# Floor shadowing beside an isolated step

A vertical step hides part of the incoming vapour from the floor at its foot. The problems below find how much is hidden, how the floor's total shortfall compares with the amount on the wall, and what this means for chromium deposited over an etched quartz step. At each **Predict** prompt, cover the solution and commit to an answer before reading on.

**Geometry.** The floor is the half-plane $z=0$, $x>0$. The wall is the plane $x=0$ from $z=0$ to $z=h$, and it runs without end along $y$. Behind it, at $x<0$, lies a flat plateau at height $h$. There is no other feature.

**Premises.**

- Atoms fly in straight lines and do not collide near the step.
- Each atom stays where it first lands (unit sticking, no surface migration).
- The arriving flux is cosine-distributed: an open horizontal surface receives, per unit area, time and solid angle, $(F_0/\pi)\cos\theta$, where $\theta$ is the angle between the vertical and the direction back to the source.
- The film has one density everywhere, so growth rate is proportional to arriving flux.
- The rates are those on the bare profile, before the film changes its shape.

The factor $\cos\theta$ already includes the tilt between the beam and the horizontal surface. A surface with another orientation therefore receives $F_0/\pi$ times the cosine of the angle to its own normal.

## Problem 1. Turn flux into area

Let $\mathbf s=(s_x,s_y,s_z)$ be the unit vector from a floor point back to the source, with $s_z=\cos\theta>0$. Show that the flux from any set of directions equals $F_0/\pi$ times the area of that set's vertical projection onto the $(s_x,s_y)$ plane.

**Predict:** what shape does the whole open sky make in that plane?

### Solution

The directions form a hemisphere of unit radius. A patch of solid angle $d\Omega$ is a patch of that surface with area $d\Omega$. Its normal is $\mathbf s$ itself, inclined at $\theta$ to the vertical, so its vertical projection has the area

$$ds_x\,ds_y=\cos\theta\,d\Omega .$$

The flux from the patch is therefore

$$dF=\frac{F_0}{\pi}\cos\theta\,d\Omega=\frac{F_0}{\pi}\,ds_x\,ds_y .$$

The open sky projects onto the full unit disc, of area $\pi$. Its flux is $F_0$, which identifies $F_0$ as the open-field flux.

The shadowing problem is now a question about area: what part of the unit disc remains visible?

## Problem 2. Find the hidden directions

Stand on the floor at distance $x>0$ from the foot. Which directions $\mathbf s$ are blocked by the wall?

**Predict:** will the blocking condition contain the component $s_y$ separately, or just the ratio of $s_z$ to $|s_x|$?

### Solution

A line of sight with $s_x\ge 0$ never meets the wall. One with $s_x<0$ reaches the plane $x=0$ after the path length $x/|s_x|$. Its height there is

$$z=\frac{x\,s_z}{|s_x|}.$$

If $z<h$, the line hits the wall. If $z\geq h$, it clears the edge and keeps rising above the plateau, so nothing blocks it later. The visible directions on the wall side thus satisfy

$$x\,s_z\ge h\,|s_x| .$$

The component $s_y$ does not appear separately. It shifts the crossing point along the wall, and an endless wall has the same height at each such point.

## Problem 3. Measure the visible area

Use the visibility condition $x\,s_z\ge h|s_x|$ to find the visible part of the unit disc, and from it the floor's growth rate relative to the open field.

**Predict:** the half of the disc facing away from the wall is fully visible. What curve bounds the visible region in the other half?

### Solution

Both sides of the condition are non-negative, so squaring preserves it. With $s_z^2=1-s_x^2-s_y^2$,

$$x^2(1-s_x^2-s_y^2)\ge h^2s_x^2 .$$

Collecting the terms in $s_x^2$ and dividing by $x^2$ gives

$$\frac{s_x^2}{S^2}+s_y^2\le 1,\qquad S=\frac{x}{\sqrt{x^2+h^2}} .$$

The boundary is an ellipse with semi-axes $S$ along $s_x$ and $1$ along $s_y$. The visible region consists of two pieces:

- the half-disc away from the wall, with area $\pi/2$;
- the half-ellipse toward the wall, with area $\pi S/2$.

Dividing their sum by $\pi$ gives the relative growth rate

$$\boxed{\,g(x)=\frac12\left[1+\frac{x}{\sqrt{x^2+h^2}}\right]\,}$$

The wall squeezes one half of the disc into a half-ellipse. As the observer approaches the foot, that half-ellipse closes.

## Problem 4. Check it with a single angle

Let $\varphi$ be the angle from the vertical in the $(x,z)$ plane, positive toward the wall. Find how the flux is distributed over $\varphi$, and recover $g(x)$.

**Predict:** at $x=h$ the wall hides the angles from $\pi/4$ to $\pi/2$, one quarter of the full range from $-\pi/2$ to $\pi/2$. Is the relative rate there $3/4$, more, or less?

### Solution

Write the direction with a second angle $\psi$ that measures its inclination out of the $(x,z)$ plane:

$$\mathbf s=(-\cos\psi\sin\varphi,\ \sin\psi,\ \cos\psi\cos\varphi),\qquad d\Omega=\cos\psi\,d\psi\,d\varphi .$$

The flux per unit $\varphi$, relative to $F_0$, is

$$\frac1\pi\cos\varphi\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi=\frac12\cos\varphi .$$

For $\varphi>0$ the visibility condition becomes $\tan\varphi\le x/h$. Hence

$$g=\int_{-\pi/2}^{\arctan(x/h)}\frac12\cos\varphi\,d\varphi
=\frac12\left[1+\sin\arctan\frac xh\right].$$

Since $\sin\arctan(x/h)=x/\sqrt{x^2+h^2}$, this is the same law.

At $x=h$ it gives 0.854, which is more than $3/4$. The hidden directions are the shallow ones, and the weight $\cos\varphi$ makes them count less than steep ones.

## Problem 5. Read the two ends of the profile

Find the rate at the foot, the slope of the profile there, and the leading shortfall far from the step.

**Predict:** if the step is made twice as high, does the rate at its foot change?

### Solution

As $x\to0^+$, the ratio $x/\sqrt{x^2+h^2}$ vanishes, so

$$g(0^+)=\frac12 .$$

This holds for each $h>0$. At the foot, the wall fills the entire half of the sky on its side, whatever its height.

The height enters through the slope:

$$g'(x)=\frac{h^2}{2(x^2+h^2)^{3/2}},\qquad g'(0^+)=\frac1{2h}.$$

The slope is positive, so the rate rises steadily with distance. Doubling $h$ halves the initial slope and leaves the foot value unchanged.

For the far side, set $u=h^2/x^2$. Then $x/\sqrt{x^2+h^2}=(1+u)^{-1/2}$, whose expansion starts with $1-u/2$. The shortfall is therefore

$$1-g(x)\simeq\frac{h^2}{4x^2}\qquad(x\gg h).$$

The function $(1+u)^{-1/2}$ is convex and lies above its tangent $1-u/2$ for $u>0$. So the leading term is also an upper bound at any distance:

$$1-g(x)<\frac{h^2}{4x^2}.$$

A shortfall below a chosen value $\delta$ is guaranteed once $x\ge h/(2\sqrt\delta)$.

## Problem 6. Balance the shortfall

Compare the total shortfall on the floor with the number of atoms collected by the wall, both per unit length along $y$.

**Predict:** does the flux on the wall vary with height?

### Solution

The outward normal of the wall points along $+x$. From each wall point the open directions are those with $s_x>0$ and $s_z>0$, a quarter of the full sphere. The relative wall flux is

$$\frac1\pi\int_{s_x>0,\;s_z>0}s_x\,d\Omega .$$

By the projection argument of Problem 1, now applied along $x$, the integral is the area of a half-disc, $\pi/2$. The wall therefore receives $F_0/2$ at each height, and $F_0h/2$ in total per unit length.

On the floor, the shortfall collected between the foot and a distance $w$ is

$$M(w)=\int_0^w(1-g)\,dx=\frac12\left[w+h-\sqrt{w^2+h^2}\right]$$

in units of $F_0$. Because

$$\sqrt{w^2+h^2}-w=\frac{h^2}{\sqrt{w^2+h^2}+w}\to0\qquad(w\to\infty),$$

the total shortfall is $M(\infty)=h/2$. The amount missing from the floor equals the amount collected by the wall. The plateau sees the full hemisphere and receives $F_0$, so it does not enter this balance.

The wall flux also equals the floor flux at the foot. The two surfaces meet at the same growth rate, each measured along its own normal.

## Problem 7. Turn a tolerance into a distance

At what distance $x_f$ does the floor grow at a prescribed fraction $f$ of the open-field rate, with $1/2<f<1$?

**Predict:** does $x_f$ grow in proportion to $h$, or to $h^2$?

### Solution

Setting $g=f$ gives

$$\frac{x_f}{\sqrt{x_f^2+h^2}}=2f-1 .$$

Squaring and solving for $x_f^2$,

$$x_f^2=h^2\,\frac{(2f-1)^2}{1-(2f-1)^2},\qquad 1-(2f-1)^2=4f(1-f).$$

The positive root is

$$x_f=h\,\frac{2f-1}{2\sqrt{f(1-f)}} .$$

The distance is proportional to $h$. The height is the one length in the problem, so it sets the scale of the whole profile.

## Problem 8. Chromium over an etched quartz step

A quartz mask has an isolated vertical step of height 200 nm. Chromium is deposited until the open-field thickness is 10 nm. Model the deposition with the premises stated at the start, and take each local thickness as the bare-profile rate multiplied by the deposition time.

1. Find the thickness profile on the floor.
2. Find where the floor reaches 95 percent and 99 percent of the open-field thickness.
3. Find the open-field thickness needed to give at least 10 nm on all of the floor beyond 100 nm from the foot, and then on the whole floor.

**Predict:** is a distance of two step heights enough to reach 95 percent?

### Solution

**Profile.** The local thickness is $t(x)=t_0\,g(x)$, where $t_0$ is the open-field thickness. The first row of the table is the limit $x\to0^+$.

| Distance from foot (nm) | Relative rate | Cr thickness (nm) |
|---:|---:|---:|
| 0 | 0.500 | 5.00 |
| 50 | 0.621 | 6.21 |
| 100 | 0.724 | 7.24 |
| 200 | 0.854 | 8.54 |
| 400 | 0.947 | 9.47 |
| 800 | 0.985 | 9.85 |

The wall receives 5.00 nm, measured along its normal, the same as the floor at the foot.

**Tolerance distances.** The formula for $x_f$ gives 413 nm for 95 percent and 985 nm for 99 percent. The first distance exceeds two step heights, so two step heights are not enough. The bound of Problem 5, with $\delta=1-f$, guarantees the 99 percent level from 1000 nm outward, slightly farther than the distance from the full law.

Distance from the foot, $x$, is the horizontal axis in the plot of the floor thickness $t(x)$, with the step height fixed at 200 nm and the open-field thickness at 10 nm. The curve climbs quickly near the step and then flattens toward the open-field value. Going from 95 to 99 percent therefore takes another 572 nm, more than the whole distance from the foot to the 95 percent mark.

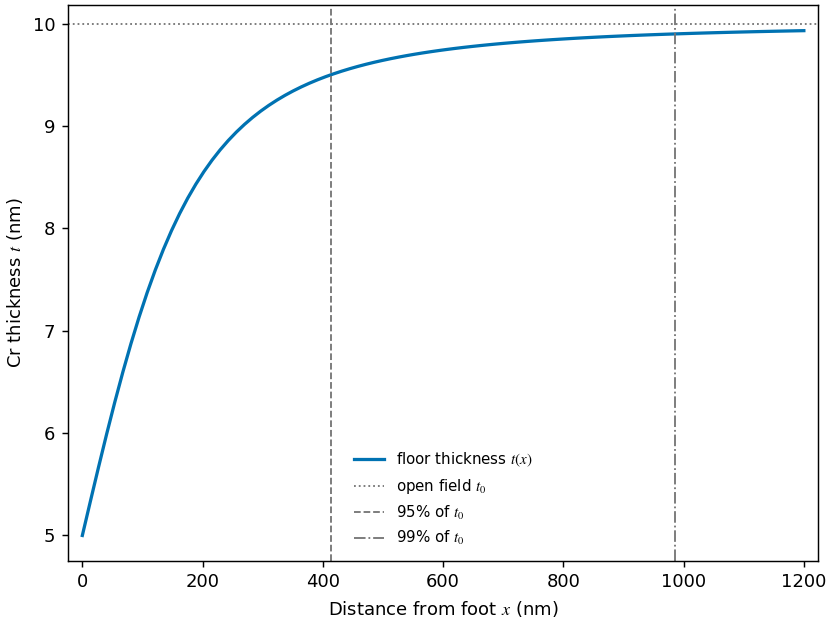

**Required deposit.** Since $g$ increases with $x$, the thinnest point of the region $x\ge x_c$ is its inner edge $x_c$. The required open-field thickness is

$$t_0=\frac{t_{\min}}{g(x_c)} .$$

For $x_c$ equal to 100 nm this is 13.8 nm. For the whole floor the inner edge is the foot, where $g=1/2$, and the requirement becomes 20 nm, twice the specified minimum.

**Shortfall and wall deposit.** Within 400 nm of the foot, the floor has already accumulated 76.4 percent of its total shortfall, from the ratio $M(w)/M(\infty)$. The total missing cross-section is $t_0h/2$, or 1000 nm² for this deposit, and an equal cross-section of chromium lies on the wall.